# Permittivity divergence of a coupled polar–nonpolar superlattice

## Problem

A superlattice of polar layers (F) and nonpolar layers (A) fills a parallel-plate capacitor. The polar layers take up a fraction $f$ of the thickness, with $0<f<1$. Derive the small-signal relative permittivity normal to the layers, find the fraction at which it diverges, and decide on which side of that fraction the unpolarised state is stable. Reduce the result to the case in which displacement and polarisation are nearly equal, and evaluate it for an HfO₂–ZrO₂ model stack.

**Premises and conventions**

1. Each layer is uniform. Fields and polarisations point along the stack normal, and there is no free charge between the electrodes.
2. $P_j$ is the total polarisation of layer $j$, so $D=\varepsilon_0E_j+P_j$.
3. Layer $j$ has the local energy density $u_j(P_j)=\tfrac12a_jP_j^2+O(P_j^4)$, with even powers only. There is no gradient or interface energy, so the layers are coupled by electrostatics alone.
4. $a_A>0$ and $a_F=-|a_F|<0$, in V m/C. The factor $\tfrac12$ in $u_j$ fixes the meaning of $a_j$.
5. The dimensionless coefficients are $x_j=\varepsilon_0a_j$, and in particular $x_A=\varepsilon_0a_A$ and $y=\varepsilon_0|a_F|$. It is assumed that $y<1$.
6. Layer $j$ occupies the thickness fraction $w_j$, with $\sum_jw_j=1$. A bar denotes the thickness average, $\bar P=\sum_jw_jP_j$. The voltage across the total thickness $L$ is $V=\bar EL$.

## Solution

### (a) Energy at fixed voltage

Gauss's law without free charge makes $D$ the same in every layer. Averaging $D=\varepsilon_0E_j+P_j$ over the thickness gives

$$D=\varepsilon_0\bar E+\bar P,\qquad E_j=\bar E-\frac{P_j-\bar P}{\varepsilon_0}.$$

At fixed voltage, equilibrium minimises the stored energy minus the work of the source. The charge per area on the electrode is $D$, so this work is $DV$ per area, or $D\bar E$ per volume. The function to minimise is therefore

$$g=\sum_jw_j\left[u_j(P_j)+\tfrac12\varepsilon_0E_j^2\right]-D\bar E.$$

Insert $E_j$. The term linear in $P_j-\bar P$ averages to zero, which leaves

$$g=\sum_jw_ju_j(P_j)+\frac{1}{2\varepsilon_0}\left(\sum_jw_jP_j^2-\bar P^2\right)-\bar E\bar P-\tfrac12\varepsilon_0\bar E^2.$$

Differentiate with respect to $P_k$, using $\partial\bar P/\partial P_k=w_k$:

$$\frac{\partial g}{\partial P_k}=w_k\left[u_k'(P_k)+\frac{P_k-\bar P}{\varepsilon_0}-\bar E\right]=w_k\left[u_k'(P_k)-E_k\right].$$

Equilibrium thus requires $E_k=u_k'(P_k)$, which is $E_k=a_kP_k$ to first order in $P_k$.

### (b) Permittivity of the stack

To first order, $D=\varepsilon_0a_jP_j+P_j=(1+x_j)P_j$. Premises 4 and 5 make $1+x_j$ positive in every layer, so

$$P_j=\frac{D}{1+x_j},\qquad E_j=\frac{D}{\varepsilon_0}\,\frac{x_j}{1+x_j}.$$

Averaging $E_j$ gives $\bar E$. With $\varepsilon_r=D/(\varepsilon_0\bar E)$ in the limit $\bar E\to0$,

$$\frac1{\varepsilon_r}=s,\qquad s=\sum_jw_j\frac{x_j}{1+x_j}.$$

Only the total fraction of each material enters this sum. Under the premises, the order of the layers and the number of repeats therefore drop out. For the two materials,

$$\boxed{\;\frac1{\varepsilon_r}=s=(1-f)\frac{x_A}{1+x_A}-f\,\frac{y}{1-y}\;}$$

### (c) Critical fraction

Setting $s=0$ gives $(1-f)\,x_A(1-y)=f\,y(1+x_A)$. Collecting the terms in $f$ gives the factor

$$x_A(1-y)+y(1+x_A)=x_A+y,$$

and hence

$$f^*=\frac{x_A(1-y)}{x_A+y}.$$

Since $s$ is linear in $f$ and vanishes at $f^*$, it equals its slope times $f-f^*$. The slope is

$$-\left(\frac{x_A}{1+x_A}+\frac{y}{1-y}\right)=-\frac{x_A+y}{(1+x_A)(1-y)}.$$

The permittivity therefore has a simple pole:

$$\varepsilon_r=\frac{(1+x_A)(1-y)}{(x_A+y)\,(f^*-f)}.$$

It tends to $+\infty$ as $f$ approaches $f^*$ from below.

### (d) Stability of the unpolarised state

Take $\bar E=0$ and small polarisations $p_j$ about zero. The quadratic part of $g$ is

$$g_2=\frac1{2\varepsilon_0}\left[\sum_jw_j(1+x_j)p_j^2-\left(\sum_jw_jp_j\right)^2\right].$$

Write $w_jp_j$ as the product of $\sqrt{w_j(1+x_j)}\,p_j$ and $\sqrt{w_j/(1+x_j)}$. The Cauchy–Schwarz inequality then gives

$$\left(\sum_jw_jp_j\right)^2\le\left[\sum_jw_j(1+x_j)p_j^2\right]\left[\sum_j\frac{w_j}{1+x_j}\right].$$

Because the fractions sum to one,

$$1-\sum_j\frac{w_j}{1+x_j}=\sum_jw_j\frac{x_j}{1+x_j}=s,$$

and the two relations combine to

$$g_2\ge\frac{s}{2\varepsilon_0}\sum_jw_j(1+x_j)p_j^2.$$

Equality holds for $p_j\propto1/(1+x_j)$, which has the same ratios between layers as the linear response in part (b).

- For $f<f^*$, $s>0$ and $g_2$ is positive for every nonzero set of $p_j$. The unpolarised state is a local minimum, although the polar layers have a negative coefficient.
- For $f>f^*$, $s<0$ and the pattern $p_j\propto1/(1+x_j)$ lowers the energy. The unpolarised state is unstable, and the negative value of $\varepsilon_r$ does not describe an equilibrium at fixed voltage.

The divergence thus marks the loss of stability of the unpolarised stack against layer-wise uniform polarisation.

### (e) Displacement nearly equal to polarisation

From part (b), $D/P_j=1+x_j$. Hence $D\approx P_j$ in every layer when $x_A\ll1$ and $y\ll1$. To first order in these coefficients, $s$ becomes

$$s_0=(1-f)x_A-fy,$$

which gives

$$\boxed{\;\varepsilon_r\approx\frac{1}{\varepsilon_0\left[(1-f)a_A-f|a_F|\right]},\qquad f_c=\frac{a_A}{a_A+|a_F|}\;}$$

Here $f_c$ is the fraction at which $s_0$ vanishes. Comparison with part (c) gives $f^*=(1-y)f_c$, so the pole of the full expression lies below $f_c$.

The accuracy of the short formula depends on $f$ as well as on the coefficients. Subtracting the two inverse permittivities gives

$$s_0-s=\delta,\qquad\delta=(1-f)\frac{x_A^2}{1+x_A}+f\,\frac{y^2}{1-y}>0.$$

The relative shortfall of the approximate permittivity is

$$\frac{1/s-1/s_0}{1/s}=1-\frac{s}{s_0}=\frac{\delta}{s_0}.$$

For $s_0>0$ the short formula is therefore accurate when $\delta\ll s_0$, which small coefficients alone do not ensure. If both coefficients are scaled by a common factor $\lambda\to0$ at fixed $f<f_c$, then $\delta\propto\lambda^2$ to leading order while $s_0\propto\lambda$, and the condition is met. At fixed coefficients it fails as $f\to f_c$, because $s_0\to0$ while $\delta$ stays positive. For $f^*<f<f_c$ the short formula even gives a positive permittivity where part (d) shows the unpolarised state to be unstable.

### (f) Numerical illustration

Consider a model HfO₂–ZrO₂ superlattice with 3 repeats, each made of 1 nm HfO₂ and 1 nm ZrO₂. The total thickness is 6.0 nm and $f=$ 0.50. The HfO₂ layers are assumed to be the polar ones, with an assumed $|a_F|=$ 10⁹ V m/C. The ZrO₂ layers are assumed to be nonpolar, with an assumed $a_A=$ 3 × 10⁹ V m/C. The results below belong to this model.

**Coefficients.** $y=$ 0.00885 and $x_A=$ 0.0266.

**Critical fractions.** The short formula gives $f_c=$ 0.7500, and the full expression gives $f^*=$ 0.7434. At a fixed repeat length, the full expression diverges at an HfO₂ thickness of 1.487 nm per repeat. The chosen stack has $f<f^*$, so its unpolarised state is stable in the sense of part (d).

The two inverse permittivities fall almost in parallel, but the full expression $s$ reaches zero at a smaller polar fraction than the short formula $s_0$. They are plotted against $f$ around the critical fractions, with $|a_F|=$ 10⁹ V m/C and $a_A=$ 3 × 10⁹ V m/C held fixed. Between $f^*$ and $f_c$ the short formula is still positive while the full expression is already negative, so there the short formula misses the instability of the unpolarised state.

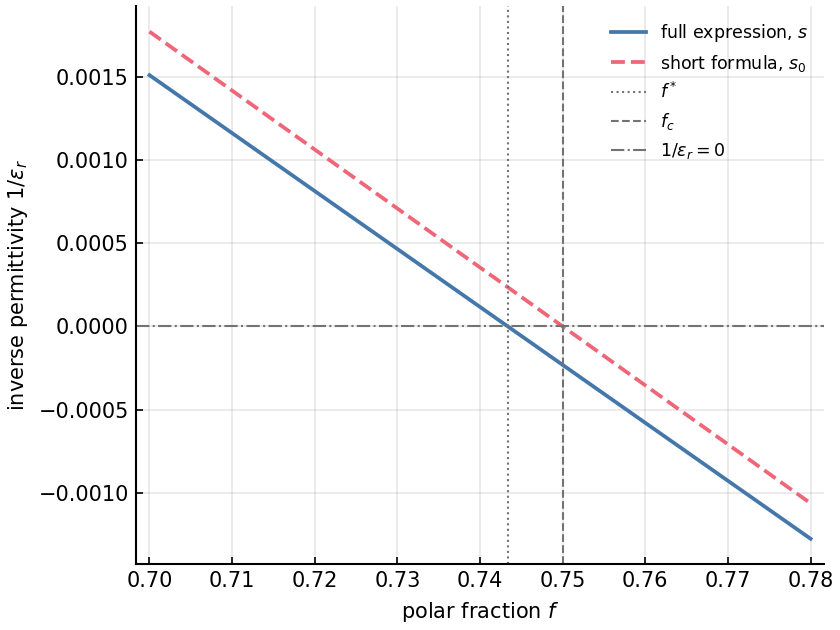

**Permittivity.**

| Expression | Inverse permittivity | $\varepsilon_r$ |
|---|---|---|
| Short formula, $1/s_0$ | 0.00885 | 113 |
| Full expression, $1/s$ | 0.00847 | 118 |

The short formula falls below the full expression by 4.3 %, in agreement with $\delta/s_0$. A stack of the nonpolar material alone would have $\varepsilon_r=1+1/x_A=$ 38.6, which is smaller than either value in the table.

**Voltage division.** The polar layers together carry the share

$$\frac{V_F}{V}=\frac{fE_F}{\bar E}=-f\,\frac{y}{1-y}\,\varepsilon_r,$$

which is −0.527. The nonpolar layers carry the remaining 1.53. The voltage across the polar layers opposes the applied voltage, so the same displacement is reached at a smaller total voltage than the nonpolar layers alone would need.

**Capacitance.** The small-signal capacitance per area is $\varepsilon_0\varepsilon_r/L=$ 0.174 F/m², using the full expression for $\varepsilon_r$.